# Pulse-length and reversal limits for arc-free pulsed dc sputtering

## Statement

A metal target carries an insulating patch of thickness $d$ and relative permittivity $\varepsilon_r$. Write $\varepsilon=\varepsilon_r\varepsilon_0$. Each period $T$ consists of an on-time $t_{\rm on}$, in which the patch surface gains positive charge at the current density $J$, and a reversal time $t_{\rm rev}$, in which it loses positive charge at the current density $J_{\rm rev}$. The patch breaks down when the magnitude of its internal field reaches $E_b$. The reversed fraction is $f=t_{\rm rev}/T$.

Under the premises below, the two limits are

$$
t_{\rm on}<t_b=\frac{\varepsilon_r\varepsilon_0E_b}{J},\qquad
f\ge f_{\min}=\frac{J}{J+J_{\rm rev}} .
$$

If both hold and the patch starts uncharged, then:

1. No positive charge is left at the end of any reversal, and the field produced by positive charge stays below $E_b$. This holds for every thickness.
2. At $f=f_{\min}$ the patch does not break down in either field direction, whatever its thickness.
3. At $f>f_{\min}$ the patch does not break down if also $d>U_r/E_b$, where $U_r$ is the reverse driving voltage defined below. This extra condition excludes breakdown by accumulated negative charge.

For thin patches, with $d<U_{\rm on}/E_b$, both limits are sharp: violating either one leads to breakdown. Here $U_{\rm on}$ is the driving voltage of the on-time.

## Premises and conventions

**Geometry.** The patch is a uniform layer, wide compared with its thickness and treated in one dimension. Its thickness is constant over the periods considered.

**Charge and field.** The surface charge per area $\sigma$ is counted from the state in which the field in the patch is zero. A constant permanent polarisation is thereby absorbed into the origin of $\sigma$. The dielectric response is linear, and no charge leaks through the patch before breakdown. The field $E$ is positive when it points from the outer surface towards the metal. The vacuum field just outside the patch is set to zero at first; a later section restores it.

**Driving voltages.** In each phase there is a potential at which an isolated surface takes no net current from the plasma. In the on-time it lies above the metal potential by $U_{\rm on}>0$. In the reversal it lies below the metal potential by $U_r>0$.

**Currents.** $J$ and $J_{\rm rev}$ are positive magnitudes of net current density at the patch surface, with secondary electrons included. In the on-time the charging current density is $J$ until the voltage across the patch reaches $U_{\rm on}$, and then it is zero. In the reversal the discharging current density is $J_{\rm rev}$ until the voltage reaches $-U_r$, and then it is zero.

**Breakdown.** $E_b$ has the same value for all thicknesses, both field directions and all pulse lengths. Arcs are taken to start by breakdown of the patch. Switching between the phases takes no time, so $T=t_{\rm on}+t_{\rm rev}$.

## Proof

### Step 1: field and voltage

Apply Gauss's law to a flat box that encloses the outer surface of the patch. No flux passes through its vacuum face. The flux per area through its face inside the patch is $\varepsilon E$. Hence

$$
E=\frac{\sigma}{\varepsilon}.
$$

The field is uniform because the patch contains no volume charge. The potential of the outer surface relative to the metal is therefore

$$
V=\int_0^d E\,dx=\frac{\sigma d}{\varepsilon}.
$$

The thickness enters the voltage, but not the field at a given charge.

### Step 2: the on-time limit

Charge conservation gives $d\sigma/dt=J$ during charging. From $\sigma=0$ at the start of the pulse,

$$
\sigma(t)=Jt,\qquad E(t)=\frac{Jt}{\varepsilon}.
$$

Setting $E(t_b)=E_b$ gives

$$
t_b=\frac{\varepsilon E_b}{J}.
$$

In terms of voltage, a thicker patch needs the larger voltage $E_bd$ to break down, but its voltage also rises faster, at the rate $Jd/\varepsilon$. The factor $d$ cancels in the quotient.

The charging current lasts until $V=U_{\rm on}$, where the field is $U_{\rm on}/d$. This gives two cases:

- If $d<U_{\rm on}/E_b$, the field reaches $E_b$ before charging stops. An initially uncharged patch then breaks down in its first pulse whenever $t_{\rm on}\ge t_b$.
- If $d>U_{\rm on}/E_b$, charging stops at a field below $E_b$, so positive charge causes no breakdown for any pulse length.

Thus $t_{\rm on}<t_b$ is sufficient for every thickness in a pulse that starts uncharged, and it is necessary for the thin patches of the first case.

### Step 3: the map from one period to the next

Define four charges per area:

$$
Q=Jt_{\rm on},\qquad P=J_{\rm rev}t_{\rm rev},\qquad
A=\frac{\varepsilon U_{\rm on}}{d},\qquad B=\frac{\varepsilon U_r}{d}.
$$

$Q$ is the largest charge that one pulse can add, and $P$ is the largest charge that one reversal can remove. By Step 1, charging stops at $\sigma=A$ and discharging stops at $\sigma=-B$.

Let $\sigma_n$ be the charge at the start of pulse $n$, with $\sigma_1=0$. Constant currents and these two stops give, as long as no breakdown occurs,

$$
\hat\sigma_n=\min(\sigma_n+Q,\;A),\qquad
\sigma_{n+1}=\max(\hat\sigma_n-P,\;-B),
$$

where $\hat\sigma_n$ is the charge at the end of the pulse. Within each phase $\sigma$ changes monotonically, so its extremes over a period are among these end values.

### Step 4: the reversed fraction

One reversal can remove all the charge that one pulse can add if $P\ge Q$. With $t_{\rm rev}=fT$ and $t_{\rm on}=(1-f)T$ this reads

$$
J_{\rm rev}f\ge J(1-f).
$$

Collecting the terms in $f$ gives $(J+J_{\rm rev})f\ge J$, and therefore

$$
f\ge\frac{J}{J+J_{\rm rev}}=f_{\min}.
$$

Now suppose $\sigma_n\le0$. Then $\hat\sigma_n\le Q$, so $\hat\sigma_n-P\le Q-P\le0$. Since $-B<0$ as well, $\sigma_{n+1}\le0$. The start $\sigma_1=0$ satisfies the hypothesis, so by induction no positive charge remains after any reversal.

It also follows that $\hat\sigma_n\le Q$ in every pulse. The largest positive field then obeys

$$
E\le\frac{Q}{\varepsilon}=\frac{Jt_{\rm on}}{\varepsilon}<E_b
$$

when $t_{\rm on}<t_b$. This proves item 1.

### Step 5: negative charge

**Exact balance.** At $f=f_{\min}$, $P=Q$. The charge before the lower stop is applied is

$$
\min(\sigma_n+Q,A)-Q=\min(\sigma_n,\;A-Q).
$$

If $\sigma_n\ge-Q$, both arguments on the right are at least $-Q$, because $A>0$. The lower stop can raise the result but cannot reduce it. Hence $\sigma_{n+1}\ge-Q$, and induction from $\sigma_1=0$ gives $\sigma\ge-Q$ throughout. Together with Step 4,

$$
|E|\le\frac{Q}{\varepsilon}<E_b .
$$

This proves item 2 for every $d$.

**Excess reversal.** At $f>f_{\min}$, $P>Q$. The lower stop gives $\sigma\ge-B$, so the reverse field has a magnitude of at most $B/\varepsilon=U_r/d$. This is below $E_b$ if $d>U_r/E_b$, which proves item 3.

If instead $d\le U_r/E_b$, the charge falls by at least $P-Q$ per period until it reaches the lower stop or breakdown occurs. The stop lies at or beyond the breakdown charge $-\varepsilon E_b$, so the patch breaks down in reverse.

For $d>U_r/E_b$, once $\sigma_n=-B$ and if $Q-B\le A$, the next pulse ends at $Q-B$. The following reversal would end at $Q-B-P<-B$ and is stopped at $-B$. The cycle therefore repeats with the peak field

$$
E_{\rm peak}=\frac{Jt_{\rm on}}{\varepsilon}-\frac{U_r}{d}.
$$

### Step 6: too short a reversal

Let $f<f_{\min}$, so that $Q>P$, and take a thin patch with $d<U_{\rm on}/E_b$. Then $A>\varepsilon E_b$, and the upper stop does not act before breakdown. The lower stop does not act either, because the charge after each reversal is positive. Each period adds the residue $Q-P$, so

$$
\sigma_n=(n-1)(Q-P),\qquad
\hat\sigma_n=(n-1)(Q-P)+Q .
$$

This sequence grows without bound in $n$, so it reaches $\varepsilon E_b$ even when $t_{\rm on}<t_b$. Breakdown occurs in the first pulse for which $\hat\sigma_n\ge\varepsilon E_b$. For $Q<\varepsilon E_b$ its number is

$$
n_b=1+\left\lceil\frac{\varepsilon E_b-Q}{Q-P}\right\rceil ,
$$

where the brackets denote rounding up to the next integer. This establishes the sharpness of the fraction limit.

## Combined limit on the period

At $f=f_{\min}$ the on-time is

$$
t_{\rm on}=(1-f_{\min})T=\frac{J_{\rm rev}}{J+J_{\rm rev}}\,T .
$$

Inserting this into $t_{\rm on}<t_b$ gives

$$
T<T_b=\varepsilon_r\varepsilon_0E_b\left(\frac1J+\frac1{J_{\rm rev}}\right).
$$

The two terms are the times needed to charge the patch from zero to the breakdown field and to discharge it again. For a larger $f$ at the same $T$ the on-time is shorter. Hence $T<T_b$ together with $f\ge f_{\min}$ is sufficient for the on-time limit.

## Correction for the sheath field

In the on-time, let the vacuum field at the outer surface point towards the target with magnitude $E_v$. Gauss's law for the same box now reads

$$
\varepsilon E-\varepsilon_0E_v=\sigma,\qquad
E=\frac{\sigma+\varepsilon_0E_v}{\varepsilon}.
$$

For a pulse that starts at $\sigma=0$ and a constant $E_v<\varepsilon_rE_b$, the condition $E=E_b$ is met at

$$
t_b'=\frac{\varepsilon_0(\varepsilon_rE_b-E_v)}{J}
=t_b\left(1-\frac{E_v}{\varepsilon_rE_b}\right).
$$

The corrected limit is again independent of $d$.

## Numerical illustration: an AlN patch on an Al target in argon–nitrogen

The patch is taken as wurtzite AlN with its $c$ axis normal to the target, an assumed orientation. The permittivity is a compiled value; the electrical parameters of patch and discharge are assumed.

| Quantity | Value | Status |
|---|---:|---|
| $\varepsilon_r$, static, parallel to $c$ | 9.21 | compiled value, Feneberg 2013 |
| $E_b$ | 0.5 V/nm | assumed |
| $J$ | 200 A/m² | assumed |
| $J_{\rm rev}$ | 1000 A/m² | assumed |
| $U_{\rm on}$ | 300 V | assumed |
| $U_r$ | 20 V | assumed |
| $E_v$ | 0.001 V/nm | assumed |
| $d$ | 200 nm | given |
| $T$ | 0.1 ms | given |

**Limits.** The formulas give

$$
t_b=0.204\ \text{ms},\qquad f_{\min}=0.167,\qquad T_b=0.245\ \text{ms}.
$$

The assumed sheath field shortens $t_b$ by 0.022 %. It is set to zero in the rest of the illustration.

The thickness bounds are $U_r/E_b=40$ nm and $U_{\rm on}/E_b=600$ nm. The patch lies between them. It is thick enough to exclude reverse breakdown and thin enough for both pulse limits to be sharp.

**Sufficient reversal.** Choose $f=0.2$. Then $t_{\rm on}=0.0800$ ms and $t_{\rm rev}=0.0200$ ms, and both limits are met. The first pulse ends at a field of 0.196 V/nm. The excess reversal brings the charge to its lower stop in the third period. From then on the field swings between −0.100 V/nm and 0.0962 V/nm, and the patch does not break down.

**Insufficient reversal.** Keep the period and choose $f=0.15$, which is below $f_{\min}$. The on-time is now 0.0850 ms, still shorter than $t_b$. Each period leaves a residue of 0.00200 C/m², while breakdown requires 0.0408 C/m². The formula of Step 6 gives breakdown in pulse number 13.

These times, fractions and pulse numbers are results of the model with the assumed parameters in the table.

The plot below shows the period at which $t_{\rm on}=t_b$, namely $T=t_b/(1-f)$, against the reversed fraction for the 200 nm patch, with $\varepsilon_r$, $E_b$, $J$ and $J_{\rm rev}$ fixed at the values in the table. The patch avoids breakdown only below this curve and at $f\ge f_{\min}$; the curve crosses the line $f=f_{\min}$ at $T=T_b$. The two examples have the same period of 0.1 ms but lie on opposite sides of $f_{\min}$.

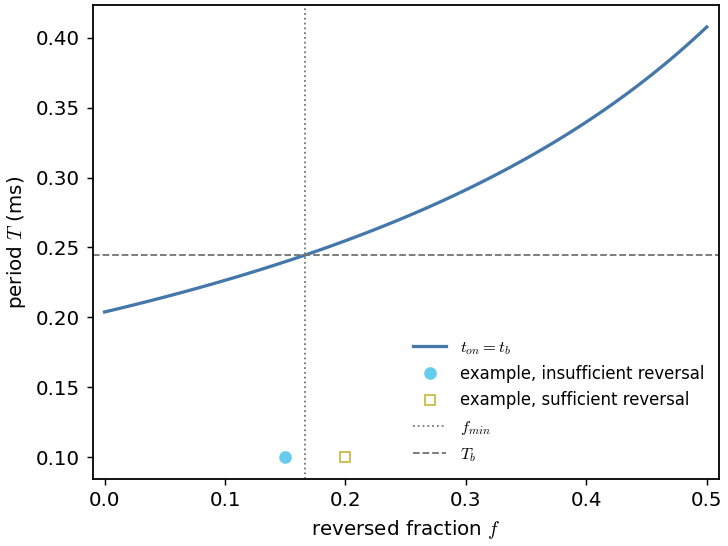

